# Flattening the metal in a layer

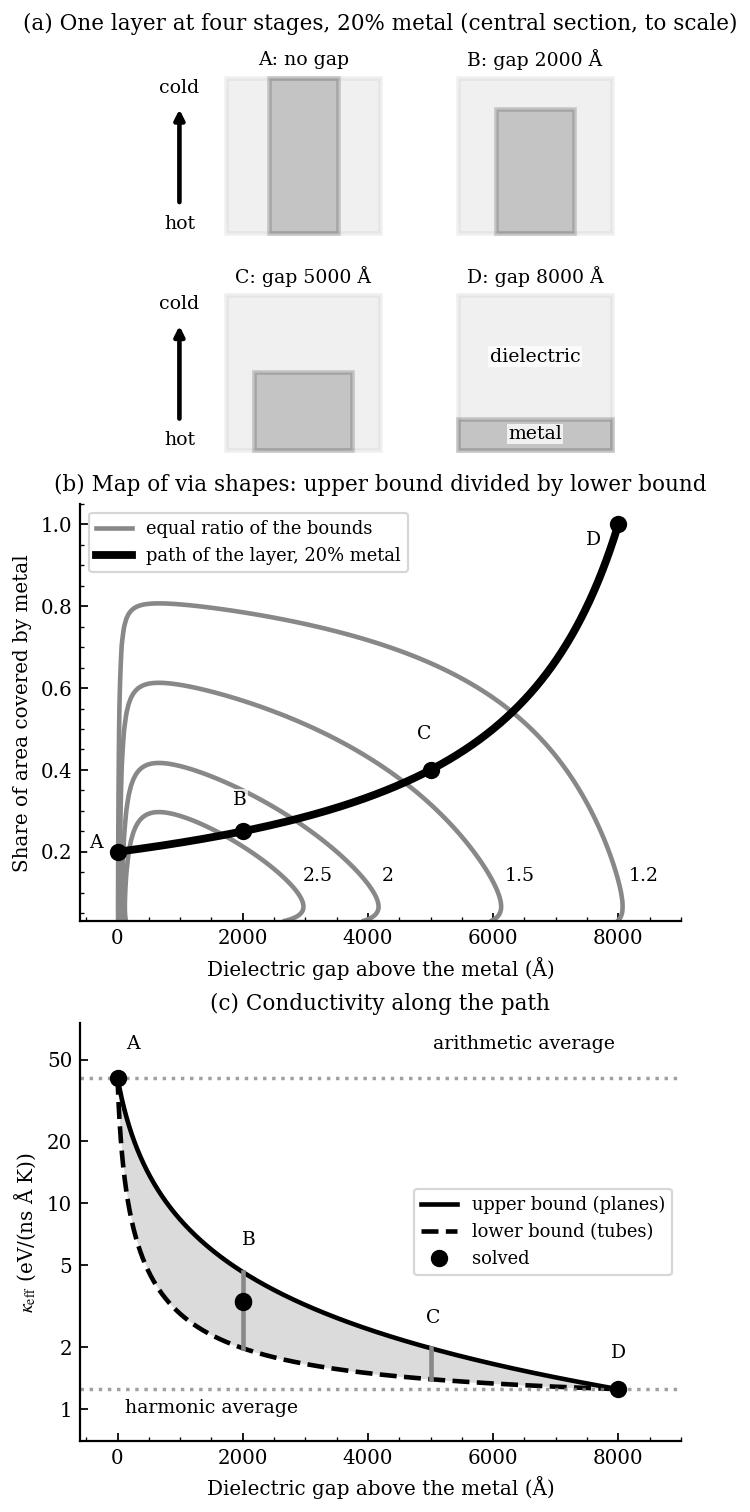

We'll follow one layer, 10 000 Å thick, while its metal is pressed flat. The amount of metal never changes: 20% of the volume. Metal conducts 200 times better than the dielectric around it, and in this model heat passes between them without any contact resistance.

Start at A, top left. The metal reaches from the hot face to the cold one, so heat has an open road. Now press, and a gap opens above the metal.

Look at the bottom panel. The solid curve is the most the layer could conduct, as if heat spread sideways for free. Follow it down to 10, about a quarter of the starting value, and read off the gap. It is less than a tenth of the thickness, and the layer has already lost three quarters of its conduction.

Stop at B. Suppose only the gap resisted the heat. It fills a fifth of the thickness and the dielectric's conductivity is 1, so the layer would reach 5. Now read the black dot, which comes from solving the heat flow numerically. It falls short by about a third. Most of that loss is the price of spreading: heat leaves a narrow metal top and can't fill the whole width of the gap at once.

Press on to C. There is no dot here, only a grey bar between the two limits. The dashed curve, the lower limit, forbids sideways flow altogether. Lay a ruler level across the top of C's bar and slide your eye left to B. Where does it meet B's bar? That one meeting point settles the order: C can't beat B, and we needed no solution for either.

At D the metal covers the full width. Nothing has to spread, so the two limits close up. Try the gap rule again: 10 000 divided by 8000 is 1.25. Check it against the last dot. This time the simple rule works.